\section*{Band-bending ceiling on charged halogen adsorbates}

\paragraph{The statement.}
A halogen atom adsorbed on an n-type semiconductor such as Si or Ge becomes an anion by taking an electron from the solid. If the positive charge left behind resides in a depletion layer, the number $N$ of singly charged anions per unit area obeys
\begin{equation}
N\le N_s=\sqrt{\frac{2\varepsilon N_D V_b}{q}} .
\label{eq:claim}
\end{equation}
Here $q>0$ is the elementary charge, $\varepsilon=\varepsilon_r\varepsilon_0$ the static permittivity of the semiconductor, $N_D$ its donor density, and $V_b$ the largest band bending that electron transfer to the adsorbate can sustain. The comments below establish why the square root is an upper bound, what fixes $V_b$, how far the bound survives when holes are admitted, and under which condition it forces most of the halogen to be covalently bound.

\paragraph{On the premises.}
SI units are used, $T$ is the temperature and $k$ is Boltzmann's constant.
\begin{itemize}
\item[(P1)] The semiconductor fills the half-space $x>0$. Charges are averaged over the surface plane, so that all quantities depend on $x$ alone. The gas side $x<0$ and the deep bulk are neutral and free of field.
\item[(P2)] The donors are uniform, immobile and singly ionized. There are no acceptors in the bulk.
\item[(P3)] Semiconductor and adsorbate share one Fermi level $E_F$. The carriers are nondegenerate and follow Boltzmann statistics, and the band edges shift rigidly with the electrostatic potential.
\item[(P4)] The surface holds $N_t$ halogen atoms per unit area, at most one on each of $N_0$ sites per unit area; $N_t=N_0$ defines one monolayer. Each atom is in one of two states. It is either an anion of charge $-q$, placed at $x=0$, or it is covalently bound, which means that the atom and its bonding partner together carry no net charge.
\item[(P5)] The anions are compensated by the depletion layer alone. There are no holes, no adsorbed cations and no other charged surface states.
\item[(P6)] The adsorbates interact through the averaged potential alone. At flat bands, moving an electron from the Fermi level to a covalently bound halogen, and thereby making it an anion, lowers the free energy by an amount $\Delta$ that does not depend on coverage. Any change of bonding or of degeneracy is included in $\Delta$.
\end{itemize}
Premises (P1) to (P5) give the relation between charge and bending. Premise (P6) is needed to determine the bending itself.

\paragraph{On the sign of the bending.}
Let $\psi(x)$ be the electrostatic potential, with $\psi=0$ in the deep bulk, and define the local bending as $v(x)=-\psi(x)$. An electron has the potential energy $-q\psi=qv$, so the conduction-band edge is
\begin{equation}
E_c(x)=E_c(\infty)+qv(x).
\label{eq:edge}
\end{equation}
Positive $v$ means that the bands bend upward. The surface value is written $V=v(0)$. By (P3) the electron density is $n=N_c\exp[-(E_c-E_F)/kT]$, where $N_c$ is the effective density of states of the conduction band. Bulk neutrality fixes $n(\infty)=N_D$, so $n=N_D e^{-qv/kT}$. The charge density of donors and electrons together is
\begin{equation}
\rho=q(N_D-n)=qN_D\left(1-e^{-qv/kT}\right).
\label{eq:rho}
\end{equation}
Poisson's equation $\psi''=-\rho/\varepsilon$, with primes denoting derivatives in $x$, becomes
\begin{equation}
v''=\frac{\rho}{\varepsilon},\qquad v(\infty)=0,\qquad v'(\infty)=0 .
\label{eq:poisson}
\end{equation}
The electric field along $x$ is $-\psi'=v'$.

\paragraph{On how the anions enter the equation.}
They enter as a boundary condition. Apply Gauss's law to a thin box that encloses the adsorbed layer. The box contains the charge $-qN$ per unit area, and by (P1) no flux leaves it on the gas side. Hence
\begin{equation}
\varepsilon v'(0)=-qN .
\label{eq:gauss}
\end{equation}
The field just inside the solid points toward the surface. Integrating Eq.~\eqref{eq:poisson} from $0$ to $\infty$ gives $-\varepsilon v'(0)=\int_0^\infty\rho\,dx$, and therefore
\begin{equation}
qN=\int_0^\infty\rho\,dx .
\label{eq:neutral}
\end{equation}
Each anion corresponds to one electron missing from the semiconductor.

A covalent bond may be polar without contributing to Eq.~\eqref{eq:gauss}. The partial charges on the halogen and on its partner both lie inside the box and cancel there. Averaged over the plane, such pairs form a dipole sheet, which produces a potential step across itself and no field on either side. Thus $N$ counts electrons drawn from the interior of the solid, and a bound on $N$ places no limit on the polarity of the covalent bonds.

\paragraph{On why the layer is depleted throughout.}
By Eq.~\eqref{eq:rho}, $\rho$ has the sign of $v$, so $vv''\ge0$. It follows that
\begin{equation}
\left(\tfrac12v^2\right)''=(v')^2+vv''\ge0 .
\end{equation}
The function $v^2$ is therefore convex. A convex function that is nonnegative and tends to zero at infinity cannot increase anywhere, so $vv'\le0$. For $N>0$, Eq.~\eqref{eq:gauss} gives $v'(0)<0$, and hence $V\ge0$. The case $V=0$ is excluded, because a nonincreasing $v^2$ that starts from zero vanishes everywhere, in conflict with $v'(0)<0$. So $V>0$, and $v$ falls monotonically to zero. The bands bend upward, the electron density stays at or below its bulk value, and $v$ can replace $x$ as a variable of integration.

\paragraph{On the origin of the square root.}
Consider first a comparison profile, a slab of width $W$ from which all electrons have been removed: $\rho=qN_D$ for $0<x<W$ and $\rho=0$ beyond. Integrating Eq.~\eqref{eq:poisson} twice, with $v(W)=v'(W)=0$, gives
\begin{equation}
v'(x)=-\frac{qN_D}{\varepsilon}(W-x),\qquad
v(x)=\frac{qN_D}{2\varepsilon}(W-x)^2 .
\label{eq:slab}
\end{equation}
At $x=0$ the second relation reads $V=qN_DW^2/2\varepsilon$. The first, with Eq.~\eqref{eq:gauss}, shows that the slab compensates $N_DW$ anions per unit area. Calling this number $N_{\mathrm{dep}}$ and eliminating $W$, we have
\begin{equation}
W=\sqrt{\frac{2\varepsilon V}{qN_D}},\qquad
N_{\mathrm{dep}}(V)=N_DW=\sqrt{\frac{2\varepsilon N_DV}{q}} .
\label{eq:dep}
\end{equation}
The bending is quadratic in the charge because each added anion must be compensated by a donor that lies deeper than those already uncovered. The total charge and its mean distance from the surface both grow in proportion to $W$.

\paragraph{On why it is a ceiling.}
Equation~\eqref{eq:dep} was obtained for a prescribed profile, so the inequality needs its own proof. Multiply Eq.~\eqref{eq:poisson} by $\varepsilon v'$:
\begin{equation}
\frac{d}{dx}\left[\frac{\varepsilon}{2}(v')^2\right]=\rho\,v' .
\end{equation}
Integrate from the surface to the bulk. The left side gives $-\varepsilon v'(0)^2/2$. On the right, $v'\,dx=dv$, and $v$ runs from $V$ to $0$. Changing the sign of both sides and inserting Eq.~\eqref{eq:gauss} yields
\begin{equation}
\frac{q^2N^2}{2\varepsilon}=\int_0^V\rho(v)\,dv .
\label{eq:first}
\end{equation}
The electron density is positive, so Eq.~\eqref{eq:rho} gives $\rho<qN_D$: removing electrons cannot expose more positive charge than the donors carry. The integral is thus smaller than $qN_DV$, and
\begin{equation}
N<\sqrt{\frac{2\varepsilon N_DV}{q}}=N_{\mathrm{dep}}(V).
\label{eq:bound}
\end{equation}
No sharp edge of the depletion layer has been assumed. The step from Eq.~\eqref{eq:first} to Eq.~\eqref{eq:bound} uses just the upper limit on $\rho$, and it holds for every $V>0$.

\paragraph{On the factor 2.}
Multiply Eq.~\eqref{eq:poisson} by $x$ and integrate by parts. The boundary term $xv'$ vanishes at infinity, since $-v'$ is nonnegative, nonincreasing and integrable. With Eq.~\eqref{eq:neutral} the result is
\begin{equation}
V=\frac1\varepsilon\int_0^\infty x\rho\,dx=\frac{qN\bar x}{\varepsilon},
\label{eq:moment}
\end{equation}
where $\bar x$ is the centroid of the positive charge. Compare $\rho$ with the slab $\rho_{\mathrm{slab}}$ of the same total charge, whose width is $d=N/N_D$. For $x<d$ both $x-d$ and $\rho-\rho_{\mathrm{slab}}$ are negative, and for $x>d$ both are nonnegative. Hence
\begin{equation}
\int_0^\infty(x-d)\,(\rho-\rho_{\mathrm{slab}})\,dx>0 .
\end{equation}
The term proportional to $d$ drops out because the total charges are equal. What remains says that $\bar x$ exceeds the centroid of the slab, $d/2$. Equation~\eqref{eq:moment} then gives $V>qN^2/2\varepsilon N_D$, which is Eq.~\eqref{eq:bound} again. The slab is the arrangement that compensates a given number of anions with the least bending, and the factor 2 records that its centroid lies at half its width.

\paragraph{On the distance below the ceiling.}
The integral in Eq.~\eqref{eq:first} can be done in closed form. Introduce the reduced bending $u$ and the Debye length $L_D$,
\begin{equation}
u=\frac{qV}{kT},\qquad L_D=\sqrt{\frac{\varepsilon kT}{q^2N_D}} .
\label{eq:scales}
\end{equation}
With $w=qv/kT$, the right side of Eq.~\eqref{eq:first} equals $N_DkT\,G(u)$, where
\begin{equation}
G(u)=\int_0^u\left(1-e^{-w}\right)dw=u-1+e^{-u} .
\label{eq:G}
\end{equation}
Since $2\varepsilon N_DkT/q^2=2N_D^2L_D^2$, the anion density belonging to the bending $V$ is
\begin{equation}
N(V)=N_DL_D\sqrt{2G(u)} .
\label{eq:NV}
\end{equation}
In the same variables $N_{\mathrm{dep}}=N_DL_D\sqrt{2u}$, so that
\begin{equation}
\frac{N(V)}{N_{\mathrm{dep}}(V)}=\sqrt{1-\frac{1-e^{-u}}{u}} .
\label{eq:ratio}
\end{equation}
The square of this ratio lies between $1-1/u$ and $1$, and the ceiling is approached as $u$ grows. For $u\to0$, on the other hand, $G/u^2\to1/2$, so $N$ becomes linear in $V$ and the ratio tends to zero. Because $dG/du=1-e^{-u}>0$, the function $N(V)$ increases strictly between these limits.

\paragraph{On what fixes $V_b$.}
Electrostatics relates $N$ to $V$ but sets no limit on either. The limit comes from the energy of the transferred electron. When the bands are bent by $V$, an electron at $x=0$ has its energy raised by $qV$, and the free energy gained in forming an anion falls from $\Delta$ to $\Delta-qV$. The adsorbate thus acts as an acceptor with its level at
\begin{equation}
E_A=E_F-\Delta+qV .
\label{eq:level}
\end{equation}
By (P3) and (P6), each adsorbate is a two-state system in contact with an electron reservoir. The covalent state has the statistical weight $1$ and the anion the weight $e^{(\Delta-qV)/kT}$. The fraction of anions is the second weight divided by the sum of the two:
\begin{equation}
f=\frac{N}{N_t}=\frac{1}{1+e^{(qV-\Delta)/kT}} .
\label{eq:f}
\end{equation}
Equilibrium requires that Eqs.~\eqref{eq:NV} and \eqref{eq:f} give the same $N$:
\begin{equation}
N(V)\left[1+e^{(qV-\Delta)/kT}\right]=N_t .
\label{eq:balance}
\end{equation}
The left side is zero at $V=0$, increases strictly and grows without limit. There is therefore one solution $V$ for each $N_t$, and it increases with $N_t$. By (P4), $N_t$ cannot exceed $N_0$. The largest bending that charge transfer can sustain, $V_b$, is accordingly the solution of Eq.~\eqref{eq:balance} for $N_t=N_0$.

Write $N_b=N(V_b)$. At any coverage $V\le V_b$, and the monotonic growth of $N(V)$ together with Eq.~\eqref{eq:bound} gives
\begin{equation}
N\le N_b<N_{\mathrm{dep}}(V_b)=\sqrt{\frac{2\varepsilon N_DV_b}{q}}=N_s .
\label{eq:result}
\end{equation}
This proves Eq.~\eqref{eq:claim} under (P1) to (P6).

\paragraph{On whether transfer stops when the level reaches $E_F$.}
By Eq.~\eqref{eq:level}, the level meets the Fermi level at $qV=\Delta$, and there Eq.~\eqref{eq:f} makes half of the adsorbates anions. If that is more charge than the depletion layer holds at this bending, the level has to rise further. Solving Eq.~\eqref{eq:balance} at $N_t=N_0$ for the exponent gives
\begin{equation}
qV_b=\Delta+kT\ln\left(\frac{N_0}{N_b}-1\right).
\label{eq:Vb}
\end{equation}
The logarithm is positive whenever $N_b<N_0/2$. In that case $V_b$ exceeds $\Delta/q$, and the acceptor level lies above the Fermi level, where its occupation is small enough to match $N_b/N_0$. The bending to be used in Eq.~\eqref{eq:claim} is the $V_b$ of Eq.~\eqref{eq:Vb}, including the logarithmic term.

\paragraph{On what added halogen does.}
Take the logarithm of $N=fN_t$ and differentiate at fixed $T$, $N_D$ and $\Delta$. Equations~\eqref{eq:f} and \eqref{eq:NV} give
\begin{equation}
\frac{d\ln f}{du}=-(1-f),\qquad
s\equiv\frac{d\ln N}{du}=\frac{1-e^{-u}}{2G(u)} .
\label{eq:s}
\end{equation}
Thus $s\,du=d\ln N_t-(1-f)\,du$, and eliminating $du$ leaves
\begin{equation}
\frac{d\ln N}{d\ln N_t}=\frac{s}{s+1-f} .
\label{eq:response}
\end{equation}
For $u>1$ we have $G>u-1$, and so $s<1/[2(u-1)]$. When the bending is many times $kT/q$ and $f\ll1$, the right side of Eq.~\eqref{eq:response} is therefore much smaller than one. The anion density then hardly responds to the coverage, and added halogen goes mainly into the covalent state.

\paragraph{On the holes that were left out.}
Upward bending brings the valence-band edge closer to the Fermi level. Holes then add positive charge, and the inequality $\rho<qN_D$ can be violated. To find the effect on the ceiling, relax (P5) by admitting holes with Boltzmann statistics. The bulk densities $n_0$ and $p_0$ of electrons and holes follow from neutrality and the law of mass action,
\begin{equation}
n_0-p_0=N_D,\qquad n_0p_0=n_i^2=N_cN_v\,e^{-E_g/kT},
\label{eq:mass}
\end{equation}
where $n_i$ is the intrinsic density, $N_v$ the effective density of states of the valence band and $E_g$ the gap. The positive solution is $n_0=N_D/2+(N_D^2/4+n_i^2)^{1/2}$. The charge density becomes
\begin{equation}
\rho=q\left(N_D-n_0e^{-w}+p_0e^{w}\right).
\end{equation}
It vanishes at $w=0$ and increases with $w$, so it still has the sign of $v$, and the argument leading to Eq.~\eqref{eq:first} is unchanged. Integration gives
\begin{equation}
N^2=\frac{2\varepsilon kT}{q^2}\left[N_Du-n_0\left(1-e^{-u}\right)+p_0\left(e^{u}-1\right)\right].
\end{equation}
The hole density at the surface is $p_s=p_0e^u$, so the last term in the bracket equals $p_s(1-e^{-u})$. The first term reproduces $N_{\mathrm{dep}}^2$. Hence
\begin{equation}
N^2=N_{\mathrm{dep}}^2-\frac{2\varepsilon kT}{q^2}\,(n_0-p_s)\left(1-e^{-u}\right).
\label{eq:holes}
\end{equation}
For $V>0$ the sign of the correction is decided by $n_0-p_s$. The inequality $N\le N_{\mathrm{dep}}$ holds when the surface hole density does not exceed the bulk electron density, and it fails otherwise. The condition $p_s=n_0$ defines the onset of strong inversion, at the bending
\begin{equation}
qV_{\mathrm{inv}}=kT\ln\frac{n_0}{p_0}=E_g-kT\ln\frac{N_cN_v}{n_0^2} .
\label{eq:inv}
\end{equation}
With holes included, $N(V)$ still increases strictly, by Eq.~\eqref{eq:first}, and $V_b$ is defined by Eq.~\eqref{eq:balance} with this $N(V)$. The ceiling of Eq.~\eqref{eq:claim} then holds at all coverages provided that $V_b\le V_{\mathrm{inv}}$. For larger $V_b$, Eq.~\eqref{eq:holes} shows that the anion density of the full monolayer exceeds $N_s$.

\paragraph{On the step from few anions to mostly covalent.}
Define the coverage $\theta=N_t/N_0$ and the ceiling in monolayers, $\theta_s=N_s/N_0$. By (P4), every adsorbed atom that is not an anion is covalently bound, so the covalent fraction satisfies
\begin{equation}
1-f\ge1-\frac{N_s}{N_t}=1-\frac{\theta_s}{\theta} .
\label{eq:covalent}
\end{equation}
A coverage $\theta>2\theta_s$ is sufficient for most of the halogen to be covalent. For $\theta\le\theta_s$ the inequality carries no information. The conclusion thus needs a condition on the coverage as well as a small $\theta_s$.

The size of $\theta_s$ can be bounded without knowing $\Delta$. Nondegenerate electrons in the bulk require $E_F<E_c(\infty)$, and hence $N_D<N_c$. A Fermi level that stays above the valence-band edge at the surface requires $E_F>E_c(\infty)-E_g+qV_b$. The two conditions together give $qV_b<E_g$, and so
\begin{equation}
\theta_s<\frac{\sqrt{2\varepsilon N_cE_g}}{qN_0} .
\label{eq:envelope}
\end{equation}
Conversely, Eq.~\eqref{eq:bound} shows that a depletion layer could compensate a full monolayer of anions no sooner than at the bending
\begin{equation}
V_{\mathrm{ML}}=\frac{qN_0^2}{2\varepsilon N_D}=\frac{V_b}{\theta_s^2} .
\label{eq:ML}
\end{equation}

\paragraph{Numerical illustration: Cl on n-type Ge.}
Take germanium with $N_D=$ 10¹⁶ cm$^{-3}$ at $T=$ 300 K, and let a full monolayer of chlorine sustain the bending $V_b=$ 0.3 V. The compiled values used are the static dielectric constant $\varepsilon_r=$ 16.2 (Ioffe Institute) and the gap $E_g=$ 0.66 eV (Wing 2021). Equation~\eqref{eq:dep} gives the slab width $W=$ 232 nm and the ceiling
\begin{center}
$N_s=$ 2.32 × 10¹¹ cm$^{-2}$.
\end{center}
The reduced bending is $u=$ 11.6, and the Debye length is $L_D=$ 48.1 nm. Equation~\eqref{eq:NV} gives $N_b=$ 2.22 × 10¹¹ cm$^{-2}$, which is 95.6 per cent of the ceiling.

Three further parameters are assumed as round values of a model surface and band structure: the site density $N_0=$ 6 × 10¹⁴ cm$^{-2}$ and the effective densities of states $N_c=$ 10¹⁹ cm$^{-3}$ and $N_v=$ 5 × 10¹⁸ cm$^{-3}$. The results from here on depend on them and belong to this model.

The Fermi level lies 0.179 eV below the conduction-band edge in the bulk and 0.181 eV above the valence-band edge at the surface. Both distances exceed $6kT$, in keeping with (P3). Equation~\eqref{eq:inv} gives $V_{\mathrm{inv}}=$ 0.321 V, which is above $V_b$, and at $V_b$ the ratio $p_s/n_0$ is 0.448. With holes included at the same bending, Eq.~\eqref{eq:holes} gives 2.26 × 10¹¹ anions per cm$^2$. This lies between $N_b$ and $N_s$, so the ceiling holds.

In monolayers the ceiling is $\theta_s=$ 3.86 × 10⁻⁴, or one anion for every 2600 sites. To compensate a full monolayer of anions, a depletion layer alone, as in (P5), would need at least $V_{\mathrm{ML}}=$ 2.0 × 10⁶ V, far beyond the limit $E_g/q$. Even at the extremes of doping and bending allowed in Eq.~\eqref{eq:envelope}, a depletion layer compensates less than 0.018 monolayer when that bound is rounded to two figures.

Returning to (P5), Eq.~\eqref{eq:Vb} shows that the given bending corresponds to $\Delta=$ 0.096 eV, with the acceptor level 0.204 eV above $E_F$ at full coverage. Inserting $\Delta/q$ in place of $V_b$ in Eq.~\eqref{eq:claim} would give 1.31 × 10¹¹ cm$^{-2}$, which is less than $N_b$ and hence no upper bound. With $\Delta$ held fixed, Eq.~\eqref{eq:balance} gives the following bendings, anion densities and anion fractions. The last column is the upper limit on $f$ that follows from Eq.~\eqref{eq:covalent} and $f\le1$.
\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ & $V$ (V) & $N$ (cm$^{-2}$) & $f$ & $\min(1,\theta_s/\theta)$\\
\hline
1 & 0.300 & 2.22 × 10¹¹ & 3.69 × 10⁻⁴ & 3.86 × 10⁻⁴\\
0.1 & 0.243 & 1.97 × 10¹¹ & 0.00329 & 0.00386\\
0.01 & 0.187 & 1.70 × 10¹¹ & 0.0283 & 0.0386\\
0.001 & 0.128 & 1.35 × 10¹¹ & 0.225 & 0.386\\
0.0001 & 0.0361 & 5.46 × 10¹⁰ & 0.909 & 1\\
\hline
\end{tabular}
\end{center}
In the last row the coverage is below $\theta_s$, and most of the chlorine is ionic. In the other rows the coverage exceeds $2\theta_s=$ 7.73 × 10⁻⁴, and most of it is covalent. Raising the coverage from 0.01 to one monolayer multiplies the anion density by a factor of 1.30, and at one monolayer the logarithmic slope of Eq.~\eqref{eq:response} is 0.045. At that coverage Eq.~\eqref{eq:covalent} requires at least 99.96 per cent of the adsorbed chlorine to be covalently bound.

Compared with the total chlorine density $N_t=\theta N_0$, the anion density $N$ from Eq.~\eqref{eq:balance} keeps pace only at coverages well below $\theta_s$, as the plot shows for fixed $N_D=$ 10¹⁶ cm$^{-3}$, $T=$ 300 K and $\Delta=$ 0.096 eV. Beyond $2\theta_s$ it grows only slowly, and it stays below the ceiling $N_s=$ 2.32 × 10¹¹ cm$^{-2}$ up to a full monolayer. The widening difference between the two curves is the covalently bound chlorine.

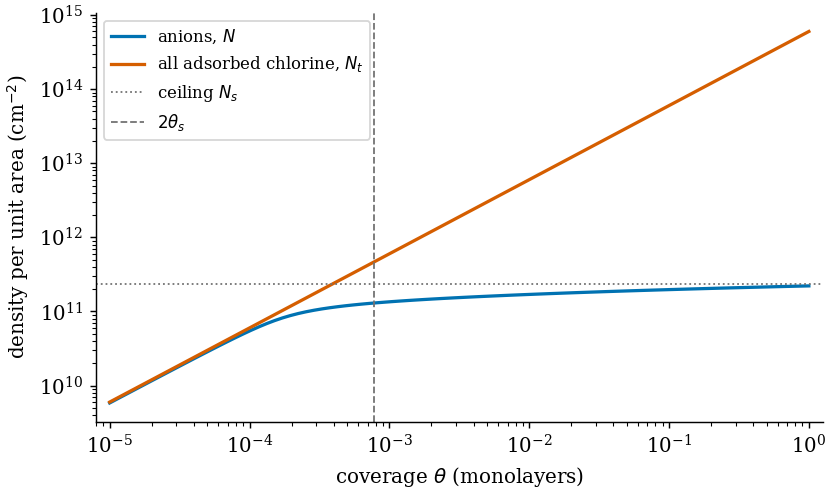

